Mean and variance of a Poisson number of exponential steps

Premises and conventions. A p-channel pull-up transistor holds K charged defects at the moment of readout. K is Poisson distributed with mean N > 0. Defect number i raises the magnitude of the threshold voltage by Xᵢ, and Xᵢ is exponentially distributed with mean h > 0. The steps are independent of one another and of K. The total shift is S = X₁ + … + X_K, with S = 0 when K = 0. A positive S means a larger threshold magnitude. E[…] is the average over a population of nominally identical transistors, and Var[Y] = E[Y²] − E[Y]².

Cover each solution until you have written down your own prediction.

PROBLEM 1. One step

The density of a single step is (1/h) exp(−x/h) for x ≥ 0. Find its mean, mean square and variance.

Predict first: is the mean square equal to h², or larger?

Solution. Put x = h t and use ∫₀^∞ tⁿ exp(−t) dt = n!. Then

E[X] = h · 1! = h
E[X²] = h² · 2! = 2h²
Var[X] = 2h² − h² = h²

The mean square is twice the squared mean. The standard deviation of a step equals its mean.

PROBLEM 2. The count

The probability of k charged defects is p(k) = exp(−N) Nᵏ/k!. Find E[K], E[K²] and Var[K].

Predict first: which is easier to sum, k² p(k) or k(k − 1) p(k)?

Solution. The factor k(k − 1) cancels against k!, so start with it:

E[K(K − 1)] = exp(−N) N² Σ Nᵏ⁻²/(k − 2)! = N², with the sum from k = 2

In the same way, E[K] = exp(−N) N Σ Nᵏ⁻¹/(k − 1)! = N, with the sum from k = 1. Adding the two gives

E[K²] = N² + N
Var[K] = N

PROBLEM 3. A fixed number of steps

Select the transistors that hold exactly k defects. Find the mean and the mean square of their shift.

Predict first: when the sum of k steps is squared, how many terms are squares of one step, and how many are products of two different steps?

Solution. There are k squares, each with mean 2h². There are k(k − 1) products of different steps, each with mean h · h = h² by independence. Hence

E[S | k] = k h
E[S² | k] = 2k h² + k(k − 1) h² = (k² + k) h²
Var[S | k] = (k² + k) h² − k² h² = k h²

Transistors with the same count k ≥ 1 still vary in their shift, because their steps vary.

PROBLEM 4. The whole population

Now let the count vary as well. Find the mean m and the variance of S.

Predict first: will the variance be N h², or does the varying count add to it?

Solution. Average the results of Problem 3 over K and insert those of Problem 2:

m = h E[K] = N h
E[S²] = h² (E[K²] + E[K]) = h² (N² + 2N)
Var[S] = h² (N² + 2N) − N² h² = 2N h²

Since N h = m, this is

Var[S] = 2N h² = 2h m

Where does the 2 come from? Split the variance into two parts. The spread of the steps at fixed count contributes E[K h²] = N h². The spread of the count contributes Var[K h] = N h². The two parts are equal. If every step had the same size h, the first part would vanish and the variance would be h m.

PROBLEM 5. A second route

Confirm the variance from the function M(s) = E[exp(−s S)], with s ≥ 0.

Predict first: if one step gives the factor E[exp(−s X)], what do k independent steps give?

Solution. One step gives

E[exp(−s X)] = (1/h) ∫₀^∞ exp(−s x − x/h) dx = 1/(1 + s h)

and k steps give the k-th power of this. Averaging over the count produces an exponential series:

M(s) = exp(−N) Σ [N/(1 + s h)]ᵏ/k! = exp[N/(1 + s h) − N] = exp[−N s h/(1 + s h)]

Take the logarithm and expand it for s h < 1:

ln M(s) = −N h s + N h² s² − …

For any non-negative shift with finite mean and variance, the same expansion begins with −s E[S] + s² Var[S]/2. Comparing coefficients gives E[S] = N h and Var[S] = 2N h², as before.

PROBLEM 6. Reading the result backwards

The mean m and the variance v of the shift are known for a population that obeys the premises. Find h and N. Then find the relative spread √v/m.

Predict first: at fixed mean shift, do fewer and larger steps raise or lower the spread?

Solution. From v = 2h m and m = N h,

h = v/(2m)
N = m/h = 2m²/v
√v/m = √(2/N) = √(2h/m)

At fixed m, doubling h halves N and doubles the variance. Fewer, larger steps raise the spread.

PROBLEM 7. The fraction beyond a limit

Find the probability that S exceeds a limit x > 0.

Predict first: can transistors without a charged defect contribute?

Solution. They have S = 0 and cannot contribute, so the sum over counts starts at k = 1. Measure the shift in units of h, with t = S/h. For one step the density of t is exp(−t). Suppose that for k steps it is tᵏ⁻¹ exp(−t)/(k − 1)!. Adding one more step gives

∫₀ᵗ [rᵏ⁻¹ exp(−r)/(k − 1)!] exp(−(t − r)) dr = tᵏ exp(−t)/k!

This is the same form with k + 1 in place of k, so the form holds for every k ≥ 1. With u = x/h,

Q(k, u) = ∫ᵤ^∞ tᵏ⁻¹ exp(−t)/(k − 1)! dt
P(S > x) = Σ exp(−N) (Nᵏ/k!) Q(k, u), with the sum from k = 1

Stopping the sum at k = n leaves out at most P(K > n), because Q ≤ 1. That probability is in turn at most Nⁿ⁺¹/(n + 1)!, since k! ≥ (n + 1)! (k − n − 1)! for k > n.

PROBLEM 8. The SRAM pull-up after burn-in

Consider a model population of minimum-size SRAM pull-up transistors. Burn-in has left a given mean shift m = 20 mV at readout. The mean step is assumed to be h = 4 mV. Before burn-in the threshold magnitude has an assumed standard deviation σ₀ = 30 mV, independent of the later shift. The given limit for the shift is x = 60 mV. All results below belong to this model.

(a) How many charged defects does a transistor hold on average, and what fraction holds none?
(b) What is the standard deviation of the shift?
(c) What is the standard deviation of the threshold magnitude after burn-in?
(d) What fraction of the transistors exceeds the limit? Compare it with a normal distribution of the same mean and variance.

Predict first: in (c), do standard deviations add, or variances? In (d), which distribution puts more transistors beyond the limit?

Solution.

(a) The mean count is N = m/h = 5.0. The fraction without a charged defect is p(0) = exp(−N) = 0.00674, or 0.67 percent. These transistors have no shift at readout, although the population mean is 20 mV.

(b) The result of Problem 4 gives

σ = √(2h m) = 12.6 mV

Steps of identical size h would give √(h m) = 8.94 mV. The exponential spread of the steps raises the standard deviation by the factor √2.

(c) The threshold magnitude after burn-in is its initial value plus S. The two are independent, so their variances add:

σ_after = √(σ₀² + 2h m) = 32.6 mV

Burn-in has therefore widened the threshold distribution from 30 mV to this value, in addition to moving its mean by 20 mV.

(d) The limit corresponds to u = x/h = 15. Summing the series of Problem 7 up to k = 30 gives

P(S > x) = 0.00745

The bound on the omitted terms is below one millionth of this value. The normal distribution with mean m and standard deviation σ gives

½ erfc[(x − m)/(σ√2)] = 7.83 × 10⁻⁴

The Poisson sum of exponential steps puts more transistors beyond the limit, by a factor of 9.5. Both distributions share the mean N h and the variance 2N h², so these two numbers alone do not fix the fraction of pull-ups that exceeds a limit. That fraction follows from the full distribution of the shift.

The plot below shows the fraction of transistors beyond the limit x for both distributions, with the mean shift held at 20 mV and the mean step at 4 mV. Near the mean shift the two curves lie close together. Towards the given limit and beyond it the normal curve falls much faster, so the factor between them grows with x.

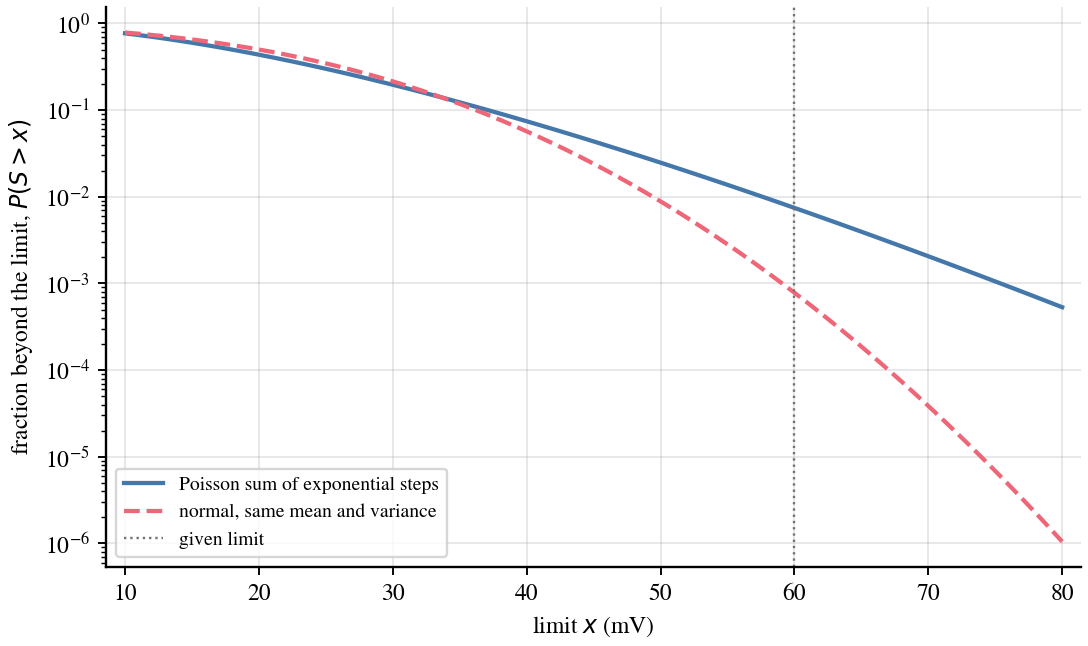

